## Curvature threshold for rising accelerator coverage under levelling

A concave growth front shrinks as it advances, which concentrates an adsorbed accelerator. A leveller that deactivates the accelerator works against this. The balance of the two rates gives a threshold curvature, and hence a critical radius for cylindrical and for spherical fronts. The derivation is applied to a model silver front in a trench that carries a selenium catalyst as its accelerator.

### Premises and conventions

1. The front is a smooth surface between metal and electrolyte. The unit normal $\mathbf n$ points from the metal into the electrolyte, and the front moves along $\mathbf n$ with local speed $V>0$.
2. The total curvature $K$ is the sum of the two principal curvatures, not their mean. It is counted positive where the front is concave as seen from the electrolyte.
3. The coverage $\theta$ is the fraction of surface sites occupied by active accelerator, with $0<\theta<1$. The number of sites per area, $\Gamma$, is constant.
4. The accelerator stays on the front and is carried along the normal. It does not diffuse along the surface, is not buried in the metal, and is not replenished from the electrolyte.
5. Its one loss is deactivation by the leveller, a first-order process with constant rate $L>0$. In a time $\mathrm dt$ a fraction $L\,\mathrm dt$ of the active accelerator on any patch is lost.

The speed may vary along the front and may depend on $\theta$. No particular law for $V$ is needed until the later history of the front is considered.

### Change of area of a moving patch

Label the points of the front by two parameters $u^1,u^2$ that stay attached to points moving along the normal. Their positions $\mathbf X(u^1,u^2,t)$ obey

$$
\partial_t\mathbf X=V\mathbf n .
$$

Write $\mathbf a_i=\partial\mathbf X/\partial u^i$ for the tangent vectors and $g_{ij}=\mathbf a_i\cdot\mathbf a_j$ for the metric. A patch has the area $J\,\mathrm du^1\mathrm du^2$ with $J=\sqrt{\det g}$.

Differentiating the equation of motion with respect to $u^i$ gives

$$
\partial_t\mathbf a_i=(\partial_iV)\,\mathbf n+V\,\partial_i\mathbf n .
$$

In the time derivative of $g_{ij}$ the terms with $\partial_iV$ drop out, because $\mathbf n\cdot\mathbf a_j=0$:

$$
\partial_tg_{ij}=V\left(\partial_i\mathbf n\cdot\mathbf a_j+\mathbf a_i\cdot\partial_j\mathbf n\right).
$$

The variation of the speed along the front therefore tilts a patch but contributes nothing to its change of area to first order in time.

For an invertible matrix, Jacobi's formula reads $\partial_t\det g=\det g\;g^{ij}\partial_tg_{ij}$, where $g^{ij}$ is the inverse metric and repeated indices are summed. Since $J=\sqrt{\det g}$ and $g^{ij}$ is symmetric,

$$
\partial_tJ=\tfrac12J\,g^{ij}\partial_tg_{ij}
=JV\,g^{ij}\,\mathbf a_i\cdot\partial_j\mathbf n .
$$

The remaining trace is the curvature. Along a principal direction with unit tangent $\mathbf e_k$, the normal changes by $-\kappa_k\mathbf e_k$ per unit length, where $\kappa_k$ is positive for a concave front. The trace of this change over both directions is $-(\kappa_1+\kappa_2)=-K$. Hence

$$
\boxed{\;\frac1J\,\partial_tJ=-KV\;}
$$

A patch on a concave front loses area at the relative rate $KV$.

### Balance of active accelerator

The patch holds $\Gamma\theta J\,\mathrm du^1\mathrm du^2$ active accelerator particles. By premises 4 and 5 this number changes through deactivation alone, so that

$$
\partial_t(\theta J)=-L\,\theta J .
$$

The product rule turns the left side into $J\,\partial_t\theta+\theta\,\partial_tJ$. Division by $J$ and insertion of the area law give

$$
\boxed{\;\partial_t\theta=(KV-L)\,\theta\;}
$$

where the time derivative follows a point moving along the normal. Integration along its path yields

$$
\theta(t)=\theta_0\exp\left[\int_0^t\bigl(KV-L\bigr)\,\mathrm dt'\right].
$$

Because $\theta>0$, the sign of the rate is the sign of $KV-L$. The initial rate of change of the coverage is therefore positive if and only if

$$
K\,V>L ,
$$

with $K$ and $V$ taken at the initial time. Equivalently, the curvature must exceed $K_c=L/V$. A planar front has $K=0$ and loses coverage at the relative rate $L$. On a convex front $K<0$, and the coverage falls faster than that.

The criterion concerns coverage, not the amount of accelerator. The amount on each patch decays as $e^{-Lt}$ on either side of the threshold. Above the threshold the area shrinks faster than the amount does.

### Critical radii

Let the electrolyte fill a cylinder or a sphere of radius $R$, with metal growing inward. On the sphere, with centre $\mathbf C$, the normal is $\mathbf n=(\mathbf C-\mathbf X)/R$. Its derivative along any tangent direction is $-1/R$ times the tangent vector, so both principal curvatures equal $1/R$. On the cylinder this holds around the circumference, while the normal is constant along the axis. Both cases are covered by

$$
K=\frac mR,\qquad
m=\begin{cases}1&\text{cylinder}\\2&\text{sphere.}\end{cases}
$$

The condition $mV/R>L$ then becomes $R<R_c$ with

$$
\boxed{\;R_c=\frac{mV}{L}:\qquad
R_c^{\text{cyl}}=\frac VL,\qquad
R_c^{\text{sph}}=\frac{2V}{L}\;}
$$

The same radii apply to a sector of a cylinder or a cap of a sphere, since the criterion is local. The factor of two arises because a spherical patch contracts along two directions and a cylindrical patch along one.

### Behaviour at the threshold

At $KV=L$ the initial rate vanishes, and the next order in time decides what follows. Take a cylindrical or spherical front with uniform coverage that keeps its shape, so that $\dot R=-V$. Let the accelerator raise the speed linearly,

$$
V(\theta)=v_0+v_1\theta,\qquad v_0>0,\quad v_1\ge0 .
$$

Define the relative growth rate of the coverage as

$$
q=\frac{mV(\theta)}R-L,\qquad \dot\theta=q\,\theta .
$$

Its time derivative follows from the chain rule with $\dot V=v_1\dot\theta=v_1\theta q$ and $\dot R=-V$:

$$
\dot q=\frac{m v_1\theta}{R}\,q+\frac{mV^2}{R^2}.
$$

At the threshold $q=0$, and this leaves $\dot q=mV^2/R^2>0$. Since $\ddot\theta=(\dot q+q^2)\theta$, the second derivative is

$$
\ddot\theta=\frac{mV^2}{R^2}\,\theta>0 .
$$

The coverage thus starts with zero slope and rises immediately afterwards. For these uniform fronts, a positive initial rate requires $R_0<R_c$, whereas a coverage that rises at once for $t>0$ requires $R_0\le R_c$.

### Later history of a uniform front

The equation for $\dot q$ also fixes the later course, as long as $\theta<1$ and the front has not closed. Wherever $q$ vanishes, its slope is positive. It can therefore cross zero from below but not from above. A coverage that has begun to rise continues to rise.

Suppose instead that $R_0>R_c$, where $R_c$ is evaluated with the initial speed $V_0=V(\theta_0)$. The coverage first falls. The radius still shrinks at a speed of at least $v_0$, so it would reach $mv_0/L$ in finite time. At that radius

$$
q=L\left(\frac{V}{v_0}-1\right)\ge0 ,
$$

so $q$ must have reached zero by then. The coverage has a single minimum, at a radius $R_*=mV(\theta_*)/L$, where $\theta_*<\theta_0$ is the coverage at the minimum. For $v_1>0$ this implies $v_0<V(\theta_*)<V_0$ and hence

$$
\frac{mv_0}{L}<R_*<\frac{mV_0}{L}=R_c .
$$

The time of the minimum is $t_*=\int_{R_*}^{R_0}\mathrm dR/V$. Up to that time the speed lies between $v_0$ and $V_0$, which gives the bounds

$$
\frac{R_0-R_c}{V_0}<t_*<\frac{R_0-mv_0/L}{v_0}.
$$

The initial threshold thus separates fronts whose coverage rises from the start from fronts that must first shrink while losing coverage.

For $v_1=0$ the speed is constant and the history has a closed form. With $R=R_0-Vt$,

$$
\int_0^t\frac{mV}{R_0-Vt'}\,\mathrm dt'=m\ln\frac{R_0}{R_0-Vt},
$$

and the general solution becomes

$$
\theta(t)=\theta_0\left(\frac{R_0}{R_0-Vt}\right)^m e^{-Lt}.
$$

If $R_0>R_c$, the minimum lies at $R=R_c$, that is, at $t_*=(R_0-R_c)/V$. With $\rho=R_0/R_c$ and $L/V=m/R_c$, the exponent there is $Lt_*=m(\rho-1)$. The lowest coverage is

$$
\theta_*=\theta_0\left(\rho\,e^{1-\rho}\right)^m .
$$

It depends on the initial radius and the rates through the ratio $\rho$ alone, apart from the geometric exponent $m$.

The relative coverage $\theta/\theta_0$ is plotted against the filled fraction $Vt/R_0$ of the initial radius, for cylindrical fronts ($m=1$) at constant speed ($v_1=0$) and four values of $\rho$. For $\rho<1$ it rises from the start, and at $\rho=1$ it sets out with zero slope. For $\rho>1$ it first falls to a minimum, which lies deeper and at a larger filled fraction for the larger $\rho$.

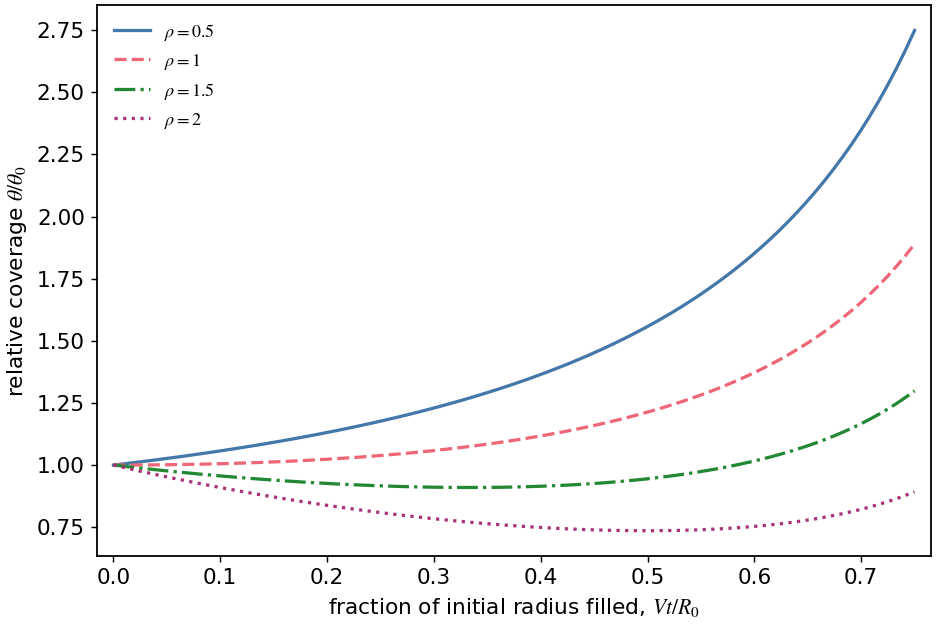

### Threshold expressed as a coverage

For a given radius, the linear speed law converts the curvature criterion into a condition on the initial coverage. From $m(v_0+v_1\theta_0)/R_0>L$ with $v_1>0$ it follows that

$$
\theta_0>\theta_c=\frac{1}{v_1}\left(\frac{LR_0}{m}-v_0\right).
$$

If $\theta_c\le0$, every positive initial coverage rises. If $0<\theta_c<1$, a front needs an initial coverage above $\theta_c$ for a positive initial rate. If $\theta_c\ge1$, no coverage allowed by premise 3 suffices.

### Numerical illustration: a silver trench front with a selenium catalyst

Consider a model trench whose concave silver front is a sector of a cylinder with radius $R_0=$ 150 nm. The selenium catalyst is uniformly distributed, and the sector is taken to keep its shape and uniformity. The following kinetic parameters are assumed:

- speed without catalyst, $v_0=$ 0.5 nm/s;
- catalytic coefficient, $v_1=$ 5 nm/s;
- initial active coverage, $\theta_0=$ 0.1;
- deactivation rate, $L=$ 0.01 $\mathrm{s^{-1}}$.

The initial speed is $V_0=v_0+v_1\theta_0=$ 1 nm/s. The critical radii are

- cylindrical front: $V_0/L=$ 100 nm;
- spherical front: $2V_0/L=$ 200 nm.

The radius of the trench front lies above the cylindrical value. Its relative rate of coverage change is $V_0/R_0-L=$ −0.00333 $\mathrm{s^{-1}}$, so the active selenium coverage initially falls. A spherical front with the same radius, speed and deactivation rate has $2V_0/R_0-L=$ 0.00333 $\mathrm{s^{-1}}$, and its coverage initially rises.

For the trench front to start with rising coverage at its given radius, the initial coverage would have to exceed $\theta_c=$ 0.200. With the assumed lower coverage, the minimum is reached at a radius between 50 nm and 100 nm, after a time between 50 s and 200 s. From then on, contraction outruns deactivation, and the coverage rises until the front closes or the coverage reaches one.